# The Ališauskas–Jucys triple sum for the 9j symbol

A 9j symbol can be written as the square root of a ratio of factorials times a finite triple sum of rational numbers. The derivation has five steps. Step 1 writes the 9j symbol as a sum, over one intermediate angular momentum $k$, of a product of three 6j symbols. Step 2 rearranges Racah's sum for the 6j symbol, and Step 3 shows that all square roots containing $k$ then cancel from the product. Step 4 enlarges the range of $k$ without changing the sum, and Step 5 does the sum over $k$ in closed form.

## Conventions and premises

Angular momenta are given in units of $\hbar$ and are non-negative integers or half-integers. Three of them form a *triad* $(pqr)$ if $p+q+r$ is an integer and $|p-q| \le r \le p+q$. The numbers $p+q-r$, $p-q+r$ and $q+r-p$ are then non-negative integers. The nine entries of the 9j symbol are called $a$ to $i$, and we assume that its rows and columns $(abc)$, $(def)$, $(ghi)$, $(adg)$, $(beh)$, $(cfi)$ are triads.

For a negative integer $n$ we set $1/n! = 0$. A sum without stated limits runs over the integers for which no factorial in its denominator has a negative argument. Every exponent of $-1$ is an integer and may be replaced by its negative. We write $[p,q,\dots] = (2p+1)(2q+1)\cdots$ and define, for a triad,

$$\Delta(pqr) = \sqrt{\frac{(p+q-r)!\,(p-q+r)!\,(q+r-p)!}{(p+q+r+1)!}},$$

$$\nabla(pqr) = \Delta(pqr)\,\frac{(p+q+r+1)!}{(q+r-p)!} = \frac{(p+q-r)!\,(p-q+r)!}{\Delta(pqr)}. \tag{1}$$

The function $\Delta$ is symmetric in all three arguments. The function $\nabla$ is symmetric in its last two.

**P1. Coupling.** Coupled states are built with real Clebsch–Gordan coefficients in the Condon–Shortley convention, and each coupling scheme gives an orthonormal basis. Reversing the order in which $j_1$ and $j_2$ are coupled to $j$ multiplies the state by $(-1)^{j_1+j_2-j}$. Overlaps between schemes are real and independent of the total projection, which we omit.

**P2. Definitions.** The 6j and 9j symbols are defined by the overlaps

$$\langle (j_1j_2)j_{12},j_3;J \,|\, j_1,(j_2j_3)j_{23};J\rangle = (-1)^{j_1+j_2+j_3+J}\,[j_{12},j_{23}]^{1/2} \begin{Bmatrix} j_1 & j_2 & j_{12} \\ j_3 & J & j_{23} \end{Bmatrix}, \tag{2}$$

$$\langle (ab)c,(de)f;i \,|\, (ad)g,(be)h;i\rangle = [c,f,g,h]^{1/2} \begin{Bmatrix} a & b & c \\ d & e & f \\ g & h & i \end{Bmatrix}. \tag{3}$$

We call the 9j symbol in (3) $W$.

**P3. Racah's formula.** A 6j symbol vanishes unless the four triples in the following prefactor are triads. If they are,

$$\begin{Bmatrix} j_1 & j_2 & j_3 \\ j_4 & j_5 & j_6 \end{Bmatrix} = \Delta(j_1j_2j_3)\,\Delta(j_1j_5j_6)\,\Delta(j_4j_2j_6)\,\Delta(j_4j_5j_3)\,R,$$

$$R = \sum_t \frac{(-1)^t\,(t+1)!}{\prod_{l=1}^{4}(t-\sigma_l)!\ \prod_{l=1}^{3}(\tau_l-t)!}. \tag{4}$$

Here $\sigma_1,\dots,\sigma_4$ are the sums of the four triads in the order written, and

$$\tau_1 = j_1+j_2+j_4+j_5, \quad \tau_2 = j_2+j_3+j_5+j_6, \quad \tau_3 = j_1+j_3+j_4+j_6.$$

Permuting the columns, or exchanging the upper and lower entries in two columns, permutes the triads among themselves and the $\tau_l$ among themselves. These operations therefore leave the 6j symbol unchanged.

**P4. Euler's transformation.** With $(\xi)_s = \xi(\xi+1)\cdots(\xi+s-1)$ and $|u|<1$, the hypergeometric series

$$\Phi(\xi,\eta;\zeta;u) = \sum_{s \ge 0} \frac{(\xi)_s\,(\eta)_s}{s!\,\Gamma(\zeta+s)}\,u^s$$

obeys

$$\Phi(\xi,\eta;\zeta;u) = (1-u)^{\zeta-\xi-\eta}\,\Phi(\zeta-\xi,\zeta-\eta;\zeta;u). \tag{5}$$

With $\Gamma(\zeta+s)$ in the denominator, the coefficient of each power of $u$ on both sides is continuous in $\zeta$. Equation (5) therefore also holds when $\zeta$ is zero or a negative integer.

## Step 1. Three recouplings

We pass from one scheme in (3) to the other by changing the coupling of three angular momenta at a time:

$$|(ab)c,(de)f;i\rangle \to |((ab)c,d)k,e;i\rangle \to |((ad)g,b)k,e;i\rangle \to |(ad)g,(be)h;i\rangle.$$

The first change keeps $c$, the second keeps the resultant $k$ of $a$, $b$ and $d$, and the third keeps $g$. Inserting the two intermediate bases into (3) therefore leaves a single sum over $k$. The three overlaps are

$$\langle c,(de)f;i \,|\, (cd)k,e;i\rangle = (-1)^{c+d+e+i}\,[f,k]^{1/2} \begin{Bmatrix} c & d & k \\ e & i & f \end{Bmatrix},$$

$$\langle (ab)c,d;k \,|\, (ad)g,b;k\rangle = (-1)^{b+c+d+g}\,[c,g]^{1/2} \begin{Bmatrix} b & a & c \\ d & k & g \end{Bmatrix},$$

$$\langle (gb)k,e;i \,|\, g,(be)h;i\rangle = (-1)^{b+e+g+i}\,[h,k]^{1/2} \begin{Bmatrix} g & b & k \\ e & i & h \end{Bmatrix}.$$

The first and third are instances of (2). For the second we reverse the coupling of $a$ with $b$ and that of $g$ with $b$. By P1 this gives the signs $(-1)^{c-a-b}$ and $(-1)^{g+b-k}$, and (2) then supplies $(-1)^{a+b+d+k}$.

The three exponents add up to $2(c+d)+2(e+i)+2(b+g)$. Each of these three parts has the parity of $2k$, so the total sign is $(-1)^{2k}$. Dividing by $[c,f,g,h]^{1/2}$ and using the symmetries in P3, we obtain

$$W = \sum_k (-1)^{2k}\,(2k+1) \begin{Bmatrix} d & e & f \\ i & c & k \end{Bmatrix} \begin{Bmatrix} b & g & k \\ i & e & h \end{Bmatrix} \begin{Bmatrix} b & a & c \\ d & k & g \end{Bmatrix}. \tag{6}$$

The sum runs in unit steps over the $k$ for which $(dck)$, $(iek)$ and $(bgk)$ are triads.

## Step 2. A second form of the 6j symbol

In (4) put $s = t-\sigma_2$ and $r = \tau_2-t$. Their sum is the fixed integer $n = j_2+j_3-j_1$. Introduce the integers

$$N = j_1+j_5+j_6+1, \quad \nu = j_1+j_5-j_2-j_4, \quad m = j_3+j_4-j_5,$$

$$p = j_5+j_6-j_1, \quad q = j_2+j_6-j_4, \quad \mu = j_1+j_4-j_3-j_6.$$

The arguments of the factorials in (4) become $t+1 = N+s$, $t-\sigma_3 = \nu+s$, $\tau_3-t = m-s$, $t-\sigma_1 = p-r$, $t-\sigma_4 = q-r$ and $\tau_1-t = \mu+r$, together with $s$ and $r$ themselves. Each term thus splits into a function of $s$ and a function of $r$. It follows that $R$ is $(-1)^{\sigma_2}$ times the coefficient of $u^n$ in the product $G_1G_2$ of the polynomials

$$G_1 = \sum_s \frac{(-1)^s\,(N+s)!\,u^s}{s!\,(\nu+s)!\,(m-s)!}, \qquad G_2 = \sum_r \frac{u^r}{r!\,(\mu+r)!\,(p-r)!\,(q-r)!}.$$

The integers $\mu$ and $\nu$ can have either sign. The triad conditions make $N$, $m$, $p$, $q$ non-negative, and likewise the four combinations

$$\nu+m = j_1+j_3-j_2, \quad N-\nu = j_2+j_4+j_6+1,$$

$$\mu+p = j_4+j_5-j_3, \quad \mu+q = j_1+j_2-j_3.$$

For a non-negative integer $M$ we have $(M+1)_s = (M+s)!/M!$ and $(-M)_s = (-1)^s M!/(M-s)!$. These relations identify the two polynomials as

$$G_1 = \frac{N!}{m!}\,\Phi(N+1,-m;\nu+1;u), \qquad G_2 = \frac{\Phi(-p,-q;\mu+1;u)}{p!\,q!}.$$

Applying (5) to each and converting back to factorials gives

$$G_1 = \frac{N!\,(N-\nu)!}{m!\,(\nu+m)!}\,(1-u)^{\nu+m-N} \sum_s \frac{(-1)^s\,(\nu+m+s)!\,u^s}{s!\,(\nu+s)!\,(N-\nu-s)!},$$

$$G_2 = \frac{(1-u)^{p+q+\mu+1}}{p!\,q!\,(\mu+p)!\,(\mu+q)!} \sum_r \frac{(\mu+p+r)!\,(\mu+q+r)!\,u^r}{r!\,(\mu+r)!}.$$

The two powers of $1-u$ cancel in the product, because

$$p+q+\mu+1 = j_2+j_5+j_6-j_3+1 = -(\nu+m-N).$$

The coefficient of $u^n$ is therefore again a single sum, with $s = n-r$. Its sign factor is $(-1)^{\sigma_2+n-r} = (-1)^{\tau_2+r}$.

By (1), the constant factorials combine with the four $\Delta$ factors of Racah's formula. The ratio $N!/p!$ turns $\Delta(j_1j_5j_6)$ into $\nabla(j_1j_5j_6)$, and $(N-\nu)!/q!$ turns $\Delta(j_4j_2j_6)$ into $\nabla(j_4j_2j_6)$. Dividing $\Delta(j_1j_2j_3)$ by $(\nu+m)!\,(\mu+q)!$ gives $1/\nabla(j_1j_2j_3)$, and dividing $\Delta(j_4j_5j_3)$ by $m!\,(\mu+p)!$ gives $1/\nabla(j_4j_5j_3)$. Hence

$$\begin{aligned} \begin{Bmatrix} j_1 & j_2 & j_3 \\ j_4 & j_5 & j_6 \end{Bmatrix} &= (-1)^{j_2+j_3+j_5+j_6}\,\frac{\nabla(j_1j_5j_6)\,\nabla(j_4j_2j_6)}{\nabla(j_1j_2j_3)\,\nabla(j_4j_5j_3)} \\ &\times \sum_r \frac{(-1)^r\,(2j_3-r)!\,(j_1+j_2-j_3+r)!\,(j_4+j_5-j_3+r)!}{r!\,(j_2+j_3-j_1-r)!\,(j_3+j_5-j_4-r)!\,(\mu+r)!\,(\mu+2j_6+1+r)!}. \end{aligned} \tag{7}$$

## Step 3. The square roots cancel

We apply (7) to the three 6j symbols of (6), each in the arrangement written there. The parts that do not contain $k$ are collected in

$$A_x = \frac{(2f-x)!\,(d+e-f+x)!\,(c+i-f+x)!}{x!\,(e+f-d-x)!\,(c+f-i-x)!},$$

$$B_y = \frac{(e+h-b+y)!\,(g+h-i+y)!}{y!\,(2h+1+y)!\,(b+e-h-y)!\,(g+i-h-y)!},$$

$$C_z = \frac{(2a-z)!\,(b+c-a+z)!}{z!\,(a+d+g+1-z)!\,(a+d-g-z)!\,(a+c-b-z)!}. \tag{8}$$

The integers $x$, $y$, $z$ run from zero to

$$x_{\max} = \min(e+f-d,\ c+f-i), \quad y_{\max} = \min(b+e-h,\ g+i-h),$$

$$z_{\max} = \min(a+d-g,\ a+c-b). \tag{9}$$

The parts that contain $k$ are expressed through

$$\alpha = d+i-f+x, \quad \beta = b+i-h-y, \quad \gamma = a+d-b-z,$$

and the three sums

$$X(k) = \sum_x \frac{(-1)^x A_x}{(\alpha-k)!\,(\alpha+k+1)!},$$

$$Y(k) = \sum_y (-1)^y B_y\,\frac{(k+\beta)!}{(k-\beta)!}, \qquad Z(k) = \sum_z (-1)^z C_z\,\frac{(k+\gamma)!}{(k-\gamma)!}.$$

**First symbol.** Setting $r = x$ in (7) gives directly

$$\begin{Bmatrix} d & e & f \\ i & c & k \end{Bmatrix} = (-1)^{c+e+f+k}\,\frac{\nabla(dck)\,\nabla(iek)}{\nabla(def)\,\nabla(icf)}\,X(k).$$

**Second symbol.** Here we shift the index, $r = y+k+h-b-i = k-\beta$. In the order of (7), the arguments in the numerator become $k+\beta$, $g+h-i+y$ and $e+h-b+y$. Those in the denominator become $k-\beta$, $g+i-h-y$, $b+e-h-y$, $y$ and $2h+1+y$. The exponent of $-1$ is $g+k+e+h-r = b+e+g+i-y$, so

$$\begin{Bmatrix} b & g & k \\ i & e & h \end{Bmatrix} = (-1)^{b+e+g+i}\,\frac{\nabla(beh)\,\nabla(igh)}{\nabla(bgk)\,\nabla(iek)}\,Y(k).$$

**Third symbol.** Here we reverse the order of summation, $r = a+c-b-z$. The arguments in the numerator become $b+c-a+z$, $2a-z$ and $k+\gamma$. Those in the denominator become $a+c-b-z$, $z$, $k-\gamma$, $a+d-g-z$ and $a+d+g+1-z$. The exponent of $-1$ is $a+c+k+g-r = b+g+k+z$, so

$$\begin{Bmatrix} b & a & c \\ d & k & g \end{Bmatrix} = (-1)^{b+g+k}\,\frac{\nabla(bkg)\,\nabla(dag)}{\nabla(bac)\,\nabla(dkc)}\,Z(k).$$

Since $\nabla$ is symmetric in its last two arguments, each of $\nabla(dck)$, $\nabla(iek)$ and $\nabla(bgk)$ occurs once in a numerator and once in a denominator, and all three cancel. With the factor $(-1)^{2k}$ of (6), the exponents combine to

$$2k+(c+e+f+k)-(b+e+g+i)+(b+g+k) = c+f-i+4k,$$

and $4k$ is even. Equation (6) becomes

$$W = Q \sum_k (2k+1)\,X(k)\,Y(k)\,Z(k), \qquad Q = (-1)^{c+f-i}\,\frac{\nabla(dag)\,\nabla(beh)\,\nabla(igh)}{\nabla(def)\,\nabla(bac)\,\nabla(icf)}. \tag{10}$$

## Step 4. Enlarging the range of k

The sum in (10) is still restricted by the three triads containing $k$. We drop three of these restrictions, namely $k \ge e-i$, $k \ge c-d$ and $k \le b+g$. What remains is the set $K$ of values for which $k-e-i$ is an integer and

$$\max(|b-g|,\ i-e,\ d-c) \le k \le \min(e+i,\ c+d).$$

The limits (9) imply

$$\alpha \le \min(e+i,\ c+d), \quad \beta \ge \max(i-e,\ b-g), \quad \gamma \ge \max(g-b,\ d-c). \tag{11}$$

Thus $k+\beta$ and $k+\gamma$ are non-negative on $K$, and $X$, $Y$, $Z$ are defined there. We now show that the added values of $k$ contribute zero.

Two facts are needed. First, for non-negative integers $v$ and $\delta$, the ratio $v!/(v-\delta)!$ equals the polynomial $v(v-1)\cdots(v-\delta+1)$ of degree $\delta$; for $v<\delta$ both are zero. Second, a polynomial $P$ of degree less than $n$ satisfies

$$\sum_{x=0}^{n} \frac{(-1)^x\,P(x)}{x!\,(n-x)!} = 0. \tag{12}$$

The left side is proportional to the $n$th finite difference of $P$, and each difference lowers the degree by one.

**Case $k<e-i$.** Take $n = e+f-d$. Then $X(k)$ is the sum in (12) with

$$P(x) = \frac{(2f-x)!}{(c+f-i-x)!} \cdot \frac{(c+i-f+x)!}{(\alpha-k)!} \cdot \frac{(d+e-f+x)!}{(\alpha+k+1)!}.$$

The arguments in the numerators are non-negative for $0 \le x \le n$. The three ratios are polynomials of degrees $f+i-c$, $c+k-d$ and $e-i-k-1$. These degrees are non-negative by the triad $(cfi)$, by the definition of $K$ and by the case assumption, respectively. They add up to $n-1$, so $X(k) = 0$.

**Case $k<c-d$.** Both $X(k)$ and $K$ are unchanged by the simultaneous exchange $d \leftrightarrow i$, $e \leftrightarrow c$. This exchange turns the present case into the previous one, so again $X(k) = 0$.

**Case $k>b+g$.** Take $n = a+d-g$. Then $Z(k)$ is the sum in (12), with $z$ as the index and

$$P(z) = \frac{(2a-z)!}{(a+c-b-z)!} \cdot \frac{(b+c-a+z)!}{(k-\gamma)!} \cdot \frac{(k+\gamma)!}{(a+d+g+1-z)!}.$$

The arguments in the numerators are again non-negative. The degrees are $a+b-c$, $c+d-k$ and $k-b-g-1$, which are non-negative and add up to $n-1$. Hence $Z(k) = 0$.

The sum in (10) may therefore be taken over all of $K$.

## Step 5. The sum over k

All sums are finite, so we can sum over $k$ first, at fixed $x$, $y$, $z$. The differences $\alpha-k$, $k-\beta$ and $k-\gamma$ are integers by the triad conditions. A term vanishes unless $k_0 \le k \le \alpha$, where $k_0 = \max(\beta,\gamma)$, and by (11) this whole interval lies in $K$. The sum we need is thus

$$\Omega(\alpha) = \sum_{k=k_0}^{\alpha} (2k+1)\,w(k), \qquad w(k) = \frac{(k+\beta)!\,(k+\gamma)!}{(k-\beta)!\,(k-\gamma)!\,(\alpha-k)!\,(\alpha+k+1)!}.$$

The bounds (11) also give $\beta+\gamma \ge 0$. Under this condition we prove, by induction on $\alpha$, that

$$\Omega(\alpha) = \frac{(\beta+\gamma)!}{(\alpha-\beta)!\,(\alpha-\gamma)!}. \tag{13}$$

Both sides are symmetric in $\beta$ and $\gamma$, so let $\beta \ge \gamma$. For $\alpha<\beta$ the sum is empty and the right side is zero. For $\alpha = \beta$ there is one term,

$$\Omega(\beta) = \frac{(2\beta+1)\,(2\beta)!\,(\beta+\gamma)!}{(\beta-\gamma)!\,(2\beta+1)!} = \frac{(\beta+\gamma)!}{(\beta-\gamma)!},$$

in agreement with (13).

Now let $\alpha>\beta$. Lowering $\alpha$ by one multiplies $w(k)$ by $(\alpha-k)(\alpha+k+1)$. Define

$$T(k) = (k-\beta)(k-\gamma)(\alpha+k+1)\,w(k).$$

Shifting $k$ in the factorials shows that

$$T(k+1) = (k+\beta+1)(k+\gamma+1)(\alpha-k)\,w(k).$$

Multiplying out the two cubic polynomials gives

$$\begin{aligned} T(k)-T(k+1) &= (2k+1)\,\big\{k(k+1)+\beta\gamma-\alpha(\beta+\gamma+1)\big\}\,w(k) \\ &= (2k+1)\,\big\{(\alpha-\beta)(\alpha-\gamma)-(\alpha-k)(\alpha+k+1)\big\}\,w(k). \end{aligned}$$

Sum this from $k_0$ to $\alpha$. The left side telescopes to $T(k_0)-T(\alpha+1)$. The first of these vanishes through the factor $(k-\beta)(k-\gamma)$ and the second through the factor $\alpha-k$. Therefore

$$(\alpha-\beta)(\alpha-\gamma)\,\Omega(\alpha) = \Omega(\alpha-1).$$

The right side of (13) obeys the same recurrence, which completes the induction.

## The result

The three arguments in (13) are

$$\beta+\gamma = a+d+i-h-y-z, \quad \alpha-\beta = d+h-b-f+x+y, \quad \alpha-\gamma = b+i-a-f+x+z.$$

Inserting (13) into (10) gives the **Ališauskas–Jucys formula**:

$$\begin{aligned} \begin{Bmatrix} a & b & c \\ d & e & f \\ g & h & i \end{Bmatrix} &= (-1)^{c+f-i}\,\frac{\nabla(dag)\,\nabla(beh)\,\nabla(igh)}{\nabla(def)\,\nabla(bac)\,\nabla(icf)} \\ &\times \sum_{x,y,z} \frac{(-1)^{x+y+z}\,A_x\,B_y\,C_z\,(a+d+i-h-y-z)!}{(d+h-b-f+x+y)!\,(b+i-a-f+x+z)!}. \end{aligned} \tag{14}$$

Here $\nabla$ is defined in (1), the factors $A_x$, $B_y$, $C_z$ in (8) and the limits in (9). The formula holds for all integer or half-integer entries whose rows and columns are triads, in the phase convention of P1 and P2.

Every term of the sum is rational, and so is $Q^2$. The square of a 9j symbol is therefore a rational number. By (9), the sum over $x$ reduces to one value if $d = e+f$ or $i = c+f$. The same happens for $y$ if $h = b+e$ or $h = g+i$, and for $z$ if $g = a+d$ or $b = a+c$.

## Illustration: LS–jj coefficients of 4f5d in Ce²⁺

Take the 4f5d configuration of Ce²⁺ as two electrons outside closed shells, with one radial function for each shell. We couple 4f before 5d, and orbital angular momentum before spin. The entries of the 9j symbol are then

$$a = 3, \quad b = 2, \quad c = L, \quad d = e = \tfrac12, \quad f = S, \quad g = j_{4f}, \quad h = j_{5d}, \quad i = J.$$

The antisymmetric states follow by applying $(1-P_{12})/\sqrt2$, where $P_{12}$ exchanges the electrons, to states with electron 1 in 4f and electron 2 in 5d. The exchange term of an overlap vanishes because the two shells are orthogonal. The LS–jj coefficient is thus given by (3):

$$U = [L,S,j_{4f},j_{5d}]^{1/2} \begin{Bmatrix} 3 & 2 & L \\ \tfrac12 & \tfrac12 & S \\ j_{4f} & j_{5d} & J \end{Bmatrix}.$$

We choose $J = 4$. The triad conditions allow the LS states $^1G_4$, $^3F_4$, $^3G_4$, $^3H_4$ and four jj states. The limits (9) are $x_{\max} = \min(S,\ L+S-4)$, $y_{\max} = \tfrac52-j_{5d}$ and $z_{\max} = \tfrac72-j_{4f}$. Each is 0 or 1, so a coefficient has at most eight terms.

For $^3H_4$ and $(j_{4f},j_{5d}) = (\tfrac52,\tfrac32)$ all three indices take the values 0 and 1. On these values the summand of (14) reduces to

$$\frac{(-1)^{x+y+z}\,(8+x)!\,(4+z)!\,(6-y-z)!}{4!\,5!\,(7-z)!\,(x+y-1)!\,(2+x+z)!}.$$

The two terms with $x = y = 0$ vanish, and the other six are:

| $(x,y)$ | $z = 0$ | $z = 1$ |
|---|---|---|
| $(0,1)$ | -4.000 | 9.333 |
| $(1,0)$ | -72.000 | 105.000 |
| $(1,1)$ | 12.000 | -21.000 |

Their sum is 29.333 and the prefactor $Q$ is 0.0011090, so the 9j symbol is 0.032530. Equation (6), which here has the single term $k = \tfrac92$, gives 0.032530 as well. The set $K$ also contains $k = \tfrac72$, where $X(k) = 0$ by the second case of Step 4.

The plot below shows $X(k)$ for $^3H_4$ and $^3G_4$, both with $d = e = \tfrac12$, $f = 1$ and $i = 4$, with the factorials continued by the gamma function between and beyond the two values $k = \tfrac72$ and $k = \tfrac92$ that make up $K$. For $^3G_4$ both values satisfy the triad $(dck)$, and $X$ vanishes at neither. For $^3H_4$ the value $k = \tfrac72$ violates this triad, and the curve passes through zero exactly there, so enlarging the range of $k$ leaves the sum unchanged.

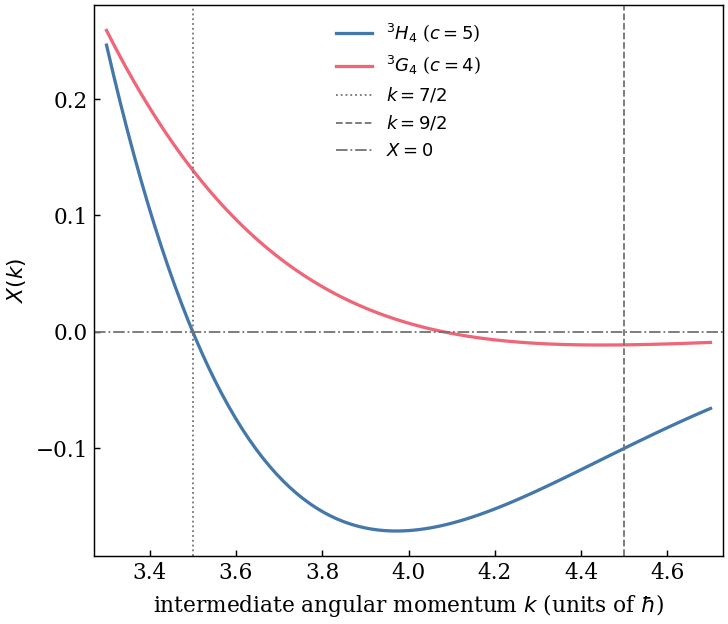

Evaluating (14) for all sixteen pairs of states gives the coefficients $U$:

| $(j_{4f},j_{5d})$ | $^1G_4$ | $^3F_4$ | $^3G_4$ | $^3H_4$ |
|---|---|---|---|---|
| $(5/2,3/2)$ | 0.3780 | -0.1091 | -0.0845 | 0.9155 |
| $(5/2,5/2)$ | -0.5345 | 0.3086 | 0.7171 | 0.3237 |
| $(7/2,3/2)$ | 0.5071 | -0.4880 | 0.6803 | -0.2047 |
| $(7/2,5/2)$ | 0.5606 | 0.8092 | 0.1254 | -0.1234 |

This matrix is orthogonal, as P1 requires, and the squares in a column are the weights of the jj states in that LS state. The pure $^3H_4$ state of 4f5d has a weight of 83.8 % in the jj state with $j_{4f} = \tfrac52$ and $j_{5d} = \tfrac32$.